# Appendix A. Insertion work and wall tension of a hard-sphere melt

## A.1 Model and conventions

A molten metal line in a trench is modelled as a fluid of identical hard spheres between two parallel hard walls. The sphere diameter $\sigma$ is assumed to be 0.25 nm and the packing fraction $\eta=\pi\rho\sigma^3/6$ is assumed to be 0.45, where $\rho$ is the bulk number density. The temperature is 1400 K, and the distance between the wall surfaces is $H=$ 20 nm. The results below belong to this model.

The wall surface is the plane that a sphere touches at contact. Sphere centres therefore stay at least $\sigma/2$ away from it, and the plane at that distance is called the plane of centres. Each wall has area $A$. The trench is taken to be wide enough for the two walls to contribute independently.

With $\beta=1/k_BT$ and bulk pressure $P$, a tension is defined by splitting the grand potential $\Omega$ into a volume part and a surface part. Let $\delta$ be the distance from the wall surface to the dividing surface, counted positive into the fluid. Then

$$\frac{\Omega}{A}=-P\,(H-2\delta)+2\gamma_\delta .\tag{A.1}$$

The task is to find $\Omega/A$ from scaled particle theory.

## A.2 An attempt that is wrong

**The following attempt is wrong, and so is its result.**

The work $W$ of inserting a hard sphere of diameter $q\sigma$ at a fixed position is, for $q\ge 0$,

$$\beta W=-\ln(1-\eta)+\frac{3\eta q}{1-\eta}+\left[\frac{3\eta}{1-\eta}+\frac{9\eta^2}{2(1-\eta)^2}\right]q^2+\frac{\pi}{6}\beta P\sigma^3q^3 .\tag{A.2}$$

The inserted sphere has area $\pi q^2\sigma^2$. Dividing the quadratic term by this area gives

$$\beta\gamma\sigma^2=\frac{3\eta(2+\eta)}{2\pi(1-\eta)^2}.\tag{A.3}$$

The fluid consists of spheres whose centres move in a region of width $H-\sigma$. The volume is therefore $A(H-\sigma)$, and two walls add $2\gamma A$:

$$\frac{\Omega}{A}=-P(H-\sigma)+2\gamma\qquad\text{(wrong)}.\tag{A.4}$$

With the pressure derived in A.5, this gives -207.48 J/m² (wrong).

## A.3 The symptom

The dilute limit exposes the error. To first order in density, collisions between spheres do not contribute. The centres then form an ideal gas in a region of width $H-\sigma$, so that

$$\frac{\beta\Omega}{A}=-\rho(H-\sigma)+O(\rho^2).\tag{A.5}$$

In the same limit $\beta P=\rho$, and (A.3) gives $\beta\gamma=3\eta/(\pi\sigma^2)=\rho\sigma/2$. Equation (A.4) becomes

$$\frac{\beta\Omega}{A}=-\rho(H-\sigma)+\rho\sigma=-\rho(H-2\sigma).$$

The attempt has removed the layers next to the walls twice: once through the volume and once through the tension.

## A.4 The faulty line

The faulty line is (A.4). Equations (A.2) and (A.3) are sound within the theory, but (A.3) was quoted without its dividing surface. The cubic term of (A.2) contains the volume $\pi q^3\sigma^3/6$ of the inserted sphere itself, bounded by its material surface. The tension left in the quadratic term therefore belongs to $\delta=0$. Equation (A.4) combines it with the volume for $\delta=\sigma/2$.

## A.5 The mended derivation

**Small cavities.** Inserting the solute forbids sphere centres within a radius $r=(1+q)\sigma/2$. Let $p_0$ be the probability that this cavity contains no centre in the unperturbed fluid. The ratio of the grand partition functions with and without the solute is $p_0$, hence $\beta W=-\ln p_0$.

For $-1\le q<0$ the cavity diameter is smaller than $\sigma$, so it holds at most one centre. The probability of finding one equals the mean number $4\pi\rho r^3/3=\eta(1+q)^3$, which gives

$$\beta W=-\ln\left[1-\eta(1+q)^3\right],\qquad -1\le q<0.\tag{A.6}$$

As $q$ approaches zero from below, the value, slope and half the second derivative are

$$-\ln(1-\eta),\qquad \frac{3\eta}{1-\eta},\qquad \frac{3\eta}{1-\eta}+\frac{9\eta^2}{2(1-\eta)^2}.$$

**Large cavities.** Scaled particle theory takes $\beta W$ to be a cubic polynomial in $q$ for $q\ge0$ and joins it to (A.6) with continuous value, slope and second derivative. This fixes the first three coefficients. For a macroscopic solute the leading work is $P$ times its volume, which fixes the fourth. The result is (A.2).

**Pressure.** At $q=1$ the solute is identical to a fluid particle, so $W(1)$ is the excess chemical potential $\mu_{ex}$. Write $Z=\beta P/\rho$, so that $\pi\beta P\sigma^3/6=\eta Z$. The Gibbs–Duhem relation at constant temperature reads

$$\frac{d(\eta Z)}{d\eta}=1+\eta\,\frac{d(\beta\mu_{ex})}{d\eta}.$$

Inserting (A.2) at $q=1$ and collecting the derivative of $\eta Z$ on the left gives

$$(1-\eta)\frac{d(\eta Z)}{d\eta}=1+\frac{\eta}{1-\eta}+\frac{6\eta}{(1-\eta)^2}+\frac{9\eta^2}{(1-\eta)^3}=\frac{(1+2\eta)^2}{(1-\eta)^3}.$$

Integration from $\eta=0$, where $\eta Z=0$, yields

$$Z=\frac{1+\eta+\eta^2}{(1-\eta)^3},\qquad \beta P\sigma^3=\frac{6\eta}{\pi}\,\frac{1+\eta+\eta^2}{(1-\eta)^3}.\tag{A.7}$$

**Tension at the wall surface.** For large $q$ the solute surface becomes planar, and $W$ equals $P$ times the solute volume plus $\gamma_0$ times its area, up to terms linear in $q$. The quadratic coefficient of (A.2) is therefore $\pi\beta\gamma_0\sigma^2$:

$$\beta\gamma_0\sigma^2=\frac{3\eta(2+\eta)}{2\pi(1-\eta)^2},\qquad \delta=0.\tag{A.8}$$

**Change of dividing surface.** The grand potential in (A.1) cannot depend on the choice of $\delta$. Equating its forms at $\delta$ and at zero gives

$$\gamma_\delta=\gamma_0-P\delta.\tag{A.9}$$

At the plane of centres, $\delta=\sigma/2$, equations (A.7) and (A.8) give

$$\beta\gamma_{\sigma/2}\,\sigma^2=\frac{3\eta(2+\eta)(1-\eta)-6\eta(1+\eta+\eta^2)}{2\pi(1-\eta)^3}=-\frac{9\eta^2(1+\eta)}{2\pi(1-\eta)^3}.\tag{A.10}$$

The same result follows from the insertion work when it is expressed through the cavity radius. Substituting $q=2r/\sigma-1$ in (A.2) and dividing the coefficient of $r^2$ by $4\pi$ gives $\beta\gamma_{\sigma/2}$.

**Mended result.** The two consistent combinations of volume and tension are

$$\frac{\Omega}{A}=-PH+2\gamma_0=-P(H-\sigma)+2\gamma_{\sigma/2}.\tag{A.11}$$

In the dilute limit the first form gives $\beta\Omega/A=-\rho H+\rho\sigma$, in agreement with (A.5).

## A.6 An independent check at second order

The sign and factor in (A.10) can be tested without scaled particle theory. To second order in the activity $z$, with $z=\rho$ at leading order,

$$\beta\Omega=-zV-\frac{z^2}{2}\int\!\!\int f(r_{12})\,d^3r_1\,d^3r_2,$$

where $V$ is the volume accessible to the centres. For hard spheres $f=-1$ when $r_{12}<\sigma$ and $f=0$ otherwise.

For a centre at distance $x<\sigma$ from the plane of centres, the wall cuts from its exclusion sphere a cap of volume

$$v(x)=\pi\int_x^\sigma(\sigma^2-s^2)\,ds .$$

Integrating over $x$ gives $\int_0^\sigma v\,dx=\pi\sigma^4/4$. The missing cap makes the double integral less negative, and the surface part per wall is

$$\beta\gamma_{\sigma/2}=-\frac{\pi}{8}\rho^2\sigma^4,\qquad \beta\gamma_{\sigma/2}\,\sigma^2=-\frac{9\eta^2}{2\pi}.$$

This is the leading term of (A.10).

The surface excess number of spheres per area, $\Gamma_\delta=-(\partial\gamma_\delta/\partial\mu)_T$, explains the two signs. With $d(\beta\mu)/d\eta=(1+2\eta)^2/[\eta(1-\eta)^4]$,

$$\Gamma_0\sigma^2=-\frac{3\eta(1-\eta)}{\pi(1+2\eta)},\qquad \Gamma_{\sigma/2}\,\sigma^2=\frac{9\eta^2}{\pi(1+2\eta)}.$$

Measured from the wall surface, the empty layer produces a deficit. Measured from the plane of centres, that layer is excluded from the count, and the spheres show a positive excess.

## A.7 Size of the error in the trench

For the assumed melt, (A.7) gives $P=$ 10.6 GPa. The table evaluates (A.1) for three dividing surfaces. The middle one is the surface of zero tension, at

$$\delta_*=\frac{\gamma_0}{P}=\sigma\,\frac{(2+\eta)(1-\eta)}{4(1+\eta+\eta^2)}.$$

| Dividing surface | $\delta$ (nm) | $\gamma_\delta$ (J/m²) | $-P(H-2\delta)$ (J/m²) | $\Omega/A$ (J/m²) |
|---|---:|---:|---:|---:|
| wall surface | 0 | 0.538 | -211.20 | -210.12 |
| zero tension | 0.0510 | 0 | -210.12 | -210.12 |
| plane of centres | 0.125 | −0.782 | -208.56 | -210.12 |

The tension changes sign across the table, while the grand potential stays the same. Subtracting (A.11) from (A.4) gives the error of the attempt:

$$\left(\frac{\Omega}{A}\right)_{\text{wrong}}-\frac{\Omega}{A}=2(\gamma_0-\gamma_{\sigma/2})=P\sigma .$$

Its value is 2.64 J/m². This is 1.26 % of the magnitude of $\Omega/A$, but 2.45 times the surface contribution $2\gamma_0$. The error exceeds that contribution at every $0<\eta<1$, because $P\sigma-2\gamma_0=-2\gamma_{\sigma/2}$ and (A.10) is negative there.

The tension at the wall surface, $\gamma_0$, is compared with the tension at the plane of centres, $\gamma_{\sigma/2}$, as the packing fraction varies at fixed $T=$ 1400 K and $\sigma=$ 0.25 nm. Both start from zero, but $\gamma_0$ rises while $\gamma_{\sigma/2}$ falls more steeply. The vertical gap between the curves is $P\sigma/2$, the error of the attempt per wall, and it widens as the fluid becomes denser.

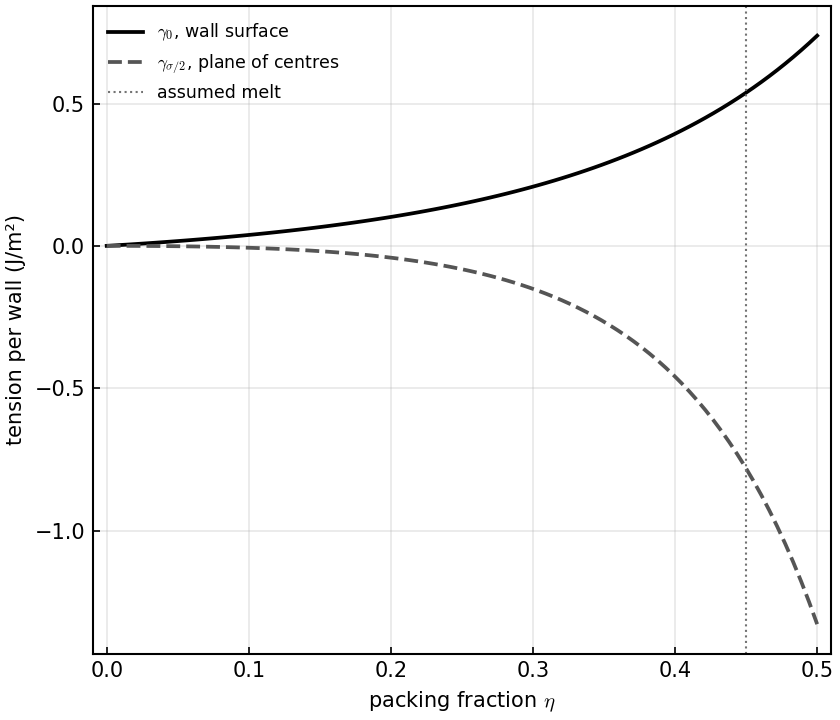

For one wall, the attempt assigns 0.538 J/m² to the plane of centres, where the theory gives −0.782 J/m². A complete statement of the tension therefore contains both its value and its dividing surface: $\gamma_0$ goes with the width $H$, and $\gamma_{\sigma/2}$ goes with the width $H-\sigma$.